# Where does the 1/(5 g_m) gate resistance go in a MOSFET's input admittance?

I am modelling the input transistor of a low-noise amplifier at 2.4 GHz. It is a long-channel n-MOSFET in saturation with $g_m$ = 50 mS, and for this model device I assume $C_{gs}$ = 0.5 pF. I want to include the non-quasi-static channel resistance $1/(5g_m)$. How is it connected, where does the 5 come from, and what input conductance results?

## Answer

It goes **in series** with $C_{gs}$. Below, signals vary as $e^{j\omega t}$, source and drain are at signal ground, and $Y=i_g/v_g$ is the gate admittance. The oxide is a perfect insulator, and overlap capacitance and gate-electrode resistance are left out of the model.

### A wrong attempt

**This attempt is wrong, and so is its result.** For width $W$, length $L$ and oxide capacitance per area $C_{ox}$, take the two elements

$$C_{gs}=\tfrac23 WLC_{ox},\qquad R=\frac{1}{5g_m}.\tag{1}$$

"Both lie between gate and source, so their admittances add":

$$Y_{\text{wrong}}=j\omega C_{gs}+5g_m.\tag{2}$$

The input would then be a conductance of 250 mS beside a susceptance of 7.54 mS, nearly a pure resistor of 4 Ω.

### The symptom

Let $\omega\to0$. Equation (2) leaves $Y_{\text{wrong}}=5g_m$, so a steady change of gate voltage drives a steady current through an insulator. The low-frequency drain signal current is $g_mv_g$, so the transistor would also have a current gain of $1/5$. With an insulated gate, $Y$ has to vanish at zero frequency.

### The faulty line

Equation (1) is right; the fault is in (2). Adding admittances gives $R$ the whole gate voltage and a current path that bypasses the oxide. But the channel lies behind the oxide, and the gate current is the current that charges it.

### The mended derivation

Assume a gradual channel, drift transport with constant mobility $\mu$, and a fixed depletion charge, so that the threshold $V_T$ is constant. With $V(x,t)$ the channel potential relative to the source at $x=0$, define $u=V_{GS}-V_T-V$. The inversion charge per area is $-C_{ox}u$, and the current along $x$ is $\mu WC_{ox}u\,\partial u/\partial x$. Charge conservation gives

$$\frac{\partial u}{\partial t}=\frac{\mu}{2}\frac{\partial^2(u^2)}{\partial x^2}.\tag{3}$$

At the source $u=V_{GS}-V_T$, and saturation is imposed as $u=0$ at the drain. Put $y=1-x/L$ and call the bias overdrive $V_{ov}$. The steady solution is $u_0=V_{ov}\sqrt y$, with drain current $\mu WC_{ox}V_{ov}^2/(2L)$. Hence

$$g_m=\frac{WLC_{ox}}{\tau},\qquad \tau=\frac{L^2}{\mu V_{ov}}.$$

Write the small change in $u$ as $v_g\,\phi(y)/\sqrt y$. Linearising (3), with $p=j\omega\tau$, gives

$$\phi''=\frac{p\,\phi}{\sqrt y},\qquad \phi(0)=0,\quad\phi(1)=1.\tag{4}$$

The gate charge changes by the opposite of the channel charge, and $i_g$ is its time derivative, so

$$Y=g_m\,p\int_0^1\frac{\phi}{\sqrt y}\,dy.\tag{5}$$

For $\omega\tau\ll1$, expand $\phi=\phi_0+p\phi_1+\dots$ in (4). Then $\phi_0=y$, and $\phi_1''=\sqrt y$ with $\phi_1$ zero at both ends, so

$$\phi_1=\tfrac{4}{15}\left(y^{5/2}-y\right).$$

Their integrals in (5) are $2/3$ and $-4/45$, which gives $Y=g_m\left(\tfrac23p-\tfrac4{45}p^2+\dots\right)$. The first term identifies $C_{gs}=\tfrac23g_m\tau=\tfrac23WLC_{ox}$. Eliminating $\tau$,

$$\boxed{Y=j\omega C_{gs}+\frac{\omega^2C_{gs}^2}{5g_m}+O(\omega^3)}\tag{6}$$

A resistor $R$ in series with $C_{gs}$ has

$$Y=\frac{j\omega C_{gs}}{1+j\omega RC_{gs}}=j\omega C_{gs}+\omega^2C_{gs}^2R+O(\omega^3).$$

This matches (6) through second order when $R=1/(5g_m)$, and it vanishes at zero frequency as required.

To check the truncation, solve (4) by the series $\phi\propto\sum_{n\ge0}a_np^ny^{1+3n/2}$, where $a_0=1$ and $a_n=4a_{n-1}/[3n(3n+2)]$. By (4) and (5), $Y=g_m[\phi'(1)-\phi'(0)]$, so

$$Y=g_m\,\frac{\sum_{n\ge1}(1+3n/2)\,a_np^n}{\sum_{n\ge0}a_np^n}.\tag{7}$$

### The size of the error

For your model device, $R$ = 4 Ω and $\omega\tau=3\omega C_{gs}/(2g_m)$ = 0.226. Define the quality factor $Q=\operatorname{Im}Y/\operatorname{Re}Y$, and sum (7) through $n=12$.

| | Wrong, (2) | Second order, (6) | Series, (7) |
|---|---|---|---|
| Re $Y$ (mS) | 250 | 0.2274 | 0.2271 |
| Im $Y$ (mS) | 7.540 | 7.540 | 7.532 |
| Phase of $Y$ (degrees) | 1.7 | 88.3 | 88.3 |
| $Q$ | 0.0302 | 33.2 | 33.2 |

The conductance from (6) differs from that of (7) by 0.12 %. Equations (2) and (6) have the same susceptance, so a check of the capacitance would miss the slip.

The slip inverts $Q$ and overstates the conductance by the factor

$$\frac{\operatorname{Re}Y_{\text{wrong}}}{\operatorname{Re}Y}=\left(\frac{5g_m}{\omega C_{gs}}\right)^2,$$

which here is 1100. The power absorbed at a given gate amplitude, $\tfrac12|v_g|^2\operatorname{Re}Y$, is overstated by the same factor.

The input conductance $\operatorname{Re}Y$ is plotted against $\omega\tau$ for $g_m$ = 50 mS, with (7) summed through $n=6$ and your operating point, $\omega\tau$ = 0.226, marked. The wrong result (2) stays at 250 mS at every frequency, whereas the true conductance falls as $\omega^2$ towards zero frequency. The second-order form (6) follows the series closely up to $\omega\tau\approx1$ and lies increasingly above it beyond that.

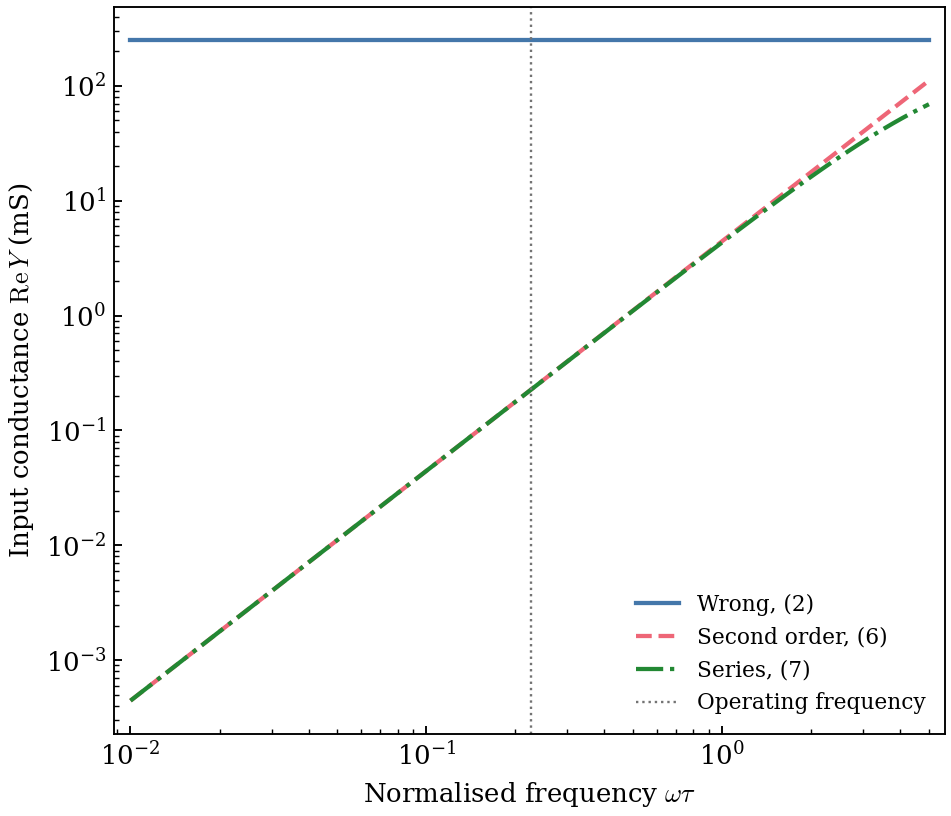

If you want a parallel equivalent for matching, (6) gives the frequency-dependent resistor $R_p=5g_m/(\omega C_{gs})^2$. At 2.4 GHz your model therefore has 4400 Ω in parallel with $C_{gs}$ or, equivalently to second order, 4 Ω in series with it.